Appendix: Spherical model of a shallow acceptor

Premises and conventions

Hole energies E are counted from the valence-band edge and increase into the band, so a bound hole has E < 0 and binding energy −E. The edge is fourfold degenerate and carries an angular momentum J = 3/2 (in units of ħ). Split-off and conduction bands are left out. The acceptor is a point charge −e in a medium of relative permittivity ε, without a central-cell potential. With p the momentum, m₀ the free-electron mass and γ₁, γ₂, γ₃ the Luttinger parameters, the kinetic energy is

T = (1/2m₀) [ γ₁p² − 2γ₂ Σᵢ QᵢᵢTᵢᵢ − 2γ₃ Σᵢ≠ⱼ QᵢⱼTᵢⱼ ],
Qᵢⱼ = pᵢpⱼ − δᵢⱼp²/3,  Tᵢⱼ = (JᵢJⱼ + JⱼJᵢ)/2 − (5/4)δᵢⱼ.

1. The spherical part

The spherical model keeps the rotational average of T. The scalar bilinear in two symmetric traceless tensors is a multiple of Q:T = Σᵢⱼ QᵢⱼTᵢⱼ, so Σᵢ QᵢᵢTᵢᵢ averages to c Q:T. To find c, put both tensors equal to nᵢnⱼ − δᵢⱼ/3 with n a unit vector. The average of Σnᵢ⁴ − 1/3 over directions is 3/5 − 1/3 = 4/15, while Q:T = 2/3. Hence c = 2/5, and the off-diagonal sum has the remaining share 3/5. Therefore

T = (γ₁/2m₀) [ p² − μ Q:T ],  μ = (6γ₃ + 4γ₂)/(5γ₁).

Take as units the length a* = 4πε₀εħ²γ₁/(m₀e²) and the energy R* = m₀e⁴/[2(4πε₀ε)²ħ²γ₁] = Ry/(ε²γ₁). With p = ħk and k in units of 1/a*,

H = k²(1 − μτ) − 2/r,  τ = (k̂·J)² − 5/4.

The component k̂·J is ±3/2 or ±1/2, giving τ = +1 (heavy hole, kinetic energy (1 − μ)k²) or τ = −1 (light hole, (1 + μ)k²). Thus τ² = 1. We assume 0 < μ < 1.

H is unchanged by joint rotations of the envelope and the band-edge spin, so F = L + J is conserved, where L is the envelope angular momentum. H is also even under k → −k, r → −r, so it couples L values of equal parity. States are labelled by the lowest L and by F.

2. The nP1/2 levels

For F = 1/2 and J = 3/2, L is 1 or 2. These differ in parity, so each stands alone. In k-space the spin component m of a state with projection M is proportional to Y(L, M − m). In the direction k̂ = z this vanishes unless m = M = ±1/2, so there τ = −1. By rotational invariance τ = −1 in every direction. The L = 1 state thus obeys a hydrogen equation with kinetic energy (1 + μ)k², and

E(nP1/2) = −1/[n²(1 + μ)],  n = 2, 3, …

3. The S3/2 equations

For F = 3/2 and even parity, L is 0 or 2. At fixed k, τ is a Hermitian 2 × 2 matrix. Its L = 0 diagonal element is the average of τ over directions, J²/3 − 5/4 = 0. Then τ² = 1 requires an off-diagonal element of modulus 1 and a second diagonal element of zero. Choose phases so that the off-diagonal element is 1. With real radial amplitudes f₀(k), f₂(k), the kinetic energy is

⟨T⟩ = ∫k⁴ (f₀² + f₂² − 2μf₀f₂) dk.

Heavy states have f₀ = f₂, light states f₀ = −f₂.

In real space define R_L(r) = √(2/π) ∫k² f_L(k) j_L(kr) dk. The factor i² = −1 of the Fourier transform for L = 2 is put into the angular function. Let D = d/dr + 3/r. Since j₀′ = −j₁ and (d/dx + 3/x)j₂ = j₁, both R₀′ and DR₂ are j₁ transforms, of −kf₀ and kf₂. Parseval's theorem gives

⟨T⟩ = ∫r² [ (R₀′)² + (DR₂)² + 2μR₀′DR₂ ] dr.

Adding −2∫r(R₀² + R₂²)dr and varying at fixed ∫r²(R₀² + R₂²)dr gives the coupled equations

−(d/dr + 2/r)(R₀′ + μDR₂) − 2R₀/r = ER₀,
−(d/dr − 1/r)(DR₂ + μR₀′) − 2R₂/r = ER₂.

4. An upper bound on the binding

Let B be the binding energy of the lowest S3/2 state. For angular momentum L, the hydrogen ground level gives ⟨k²⟩ − 2Z⟨1/r⟩ ≥ −Z²/(L + 1)² for every Z > 0. Setting Z = (L + 1)√⟨k²⟩ yields

⟨1/r⟩ ≤ √⟨k²⟩/(L + 1).

A purely heavy or purely light S3/2 state has half its norm in each L, with the same ⟨k²⟩ = s in both. So ⟨1/r⟩ ≤ (1/2)(1 + 1/3)√s = (2/3)√s. For kinetic coefficient c and charge Z,

cs − 2Z⟨1/r⟩ ≥ cs − (4/3)Z√s ≥ −4Z²/(9c).

A general state is a sum of a heavy part h and a light part l, without kinetic cross terms. As 1/r is positive, the Cauchy–Schwarz inequality gives, for any δ > 0,

⟨1/r⟩ ≤ (1 + δ)⟨1/r⟩ₕ + (1 + 1/δ)⟨1/r⟩ₗ,

where the subscripts denote unnormalised expectation values. Apply the preceding bound to each part, with c = 1 − μ, Z = 1 + δ and with c = 1 + μ, Z = 1 + 1/δ. The choice δ = √[(1 − μ)/(1 + μ)] makes the two bounds equal, so

B ≤ (4/9)(1 + δ)²/(1 − μ).

5. A lower bound on the binding

Take a heavy trial state with R₀ = e^(−x), x = ar. The heavy condition DR₂ = −R₀′ integrates to

R₂ = 3m/x³ − e^(−x),  m = ∫₀ˣ t²e^(−t) dt = 2 − (x² + 2x + 2)e^(−x).

All integrals below run over x from 0 to ∞. Both components have ∫x²R² dx = 1/4, and ⟨k²⟩ = a². The Coulomb integral of R₀ is ∫xR₀² dx = 1/4. For R₂, set A = R₀ + R₂ = 3m/x³. Then R₂ = −xA′/3 and R₀ = A + xA′/3, and integration by parts gives

∫x(R₀² + R₂²)dx = (1/3)∫xA² dx + 2∫xR₂² dx.

Hence ∫xR₂² dx = 1/4 − (1/3)∫xA² dx. Two more integrations by parts, with m′ = x²e^(−x), give

∫xA² dx = 9∫m²x⁻⁵ dx = (9/2)∫me^(−x)x⁻² dx = (9/2)[1/4 − ∫me^(−x)x⁻¹ dx].

The last integral is 2 ln 2 − 5/4, so ∫xR₂² dx = 3 ln 2 − 2. Dividing by the norm 1/4 gives ⟨1/r⟩ = (12 ln 2 − 8)a in the L = 2 component and a in the L = 0 component. The energy of the trial state is (1 − μ)a² − (12 ln 2 − 7)a. Its minimum over a yields

B ≥ C/(1 − μ),  C = (12 ln 2 − 7)²/4 = 0.4341.

6. The limit μ → 1

Together,

C ≤ (1 − μ)B ≤ (4/9)(1 + δ)²,  with δ → 0 as μ → 1.

The heavy-hole Rydberg is 1/(1 − μ) in units of R*. Near μ = 1 the binding is therefore about 4/9 of it:

B ≈ (4/9)/(1 − μ).

The value 4/9 is an upper bound on the limiting coefficient, and C lies 2.3 % below it.

This state is then the ground state. L = 0 occurs for F = 3/2 and even parity alone, so every other channel has L ≥ 1 and ⟨1/r⟩ ≤ √s/2. The argument of section 4 then bounds the binding there by (1/4)(1 + δ)²/(1 − μ). This is below C/(1 − μ) when δ < 12 ln 2 − 8, that is, for μ > 0.817.

7. Illustration: Li and Cu acceptors in a model of ZnTe

In the model, Li and Cu on a Zn site are both represented by the charge −e, so they have the same levels. The host parameters are assumed: γ₁ = 4.0, γ₂ = 0.8, γ₃ = 1.3 and ε = 10. They give μ = 0.550, R* = 34.0 meV and a* = 2.12 nm.

The S3/2 level follows from the energy expression of section 3 by diagonalisation in the functions e^(−br) for R₀ and re^(−br) for R₂. Six exponents b = 0.4 × 1.8ⁱ, i = 0 to 5, serve in each channel. For exponents b, b′ and s = b + b′ the matrix elements are:

• overlap: 2/s³ (L = 0) and 24/s⁵ (L = 2)
• kinetic: 2bb′/s³ (L = 0) and 8/s³ + 24bb′/s⁵ (L = 2)
• potential: −2/s² (L = 0) and −12/s⁴ (L = 2)
• coupling of e^(−br) to re^(−b′r): −μb(8/s³ − 6b′/s⁴)

The functions are multiplied by b^(3/2) and b^(5/2), respectively, which leaves their span unchanged. By the variational principle the resulting binding is a lower bound for the model. Multiplying all exponents by 5/4 changes it by less than 1 %.

Results for either acceptor:

• lowest S3/2 level: B = 1.39 R* = 47.2 meV
• 2P1/2 level: binding 1/[4(1 + μ)] R* = 5.49 meV
• separation of the two: 41.7 meV
• limiting form (4/9)R*/(1 − μ): 33.6 meV

At this μ the limiting form lies below the diagonalised binding. The latter lies between the bounds C/(1 − μ) = 0.965 and (4/9)(1 + δ)²/(1 − μ) = 2.34, both in units of R*.

μ is varied in the figure, which shows (1 − μ)B in units of R* from the same diagonalisation, with the six exponents in each channel held fixed. The curve falls from the hydrogen value 1 at μ = 0 towards the limiting form, the horizontal line at 4/9, and stays above it over the whole range shown. The vertical line marks the ZnTe model, μ = 0.550.

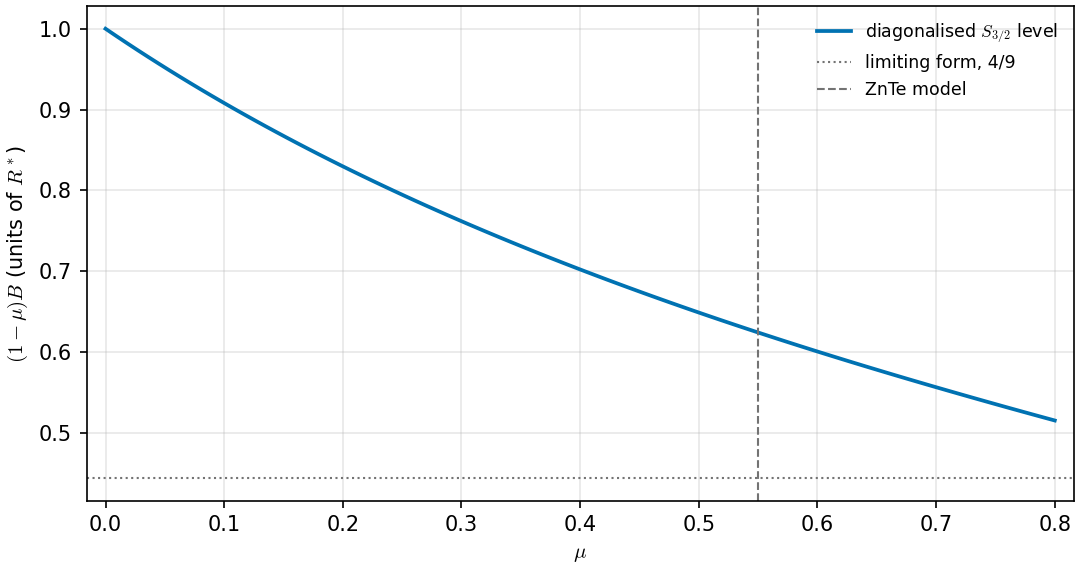

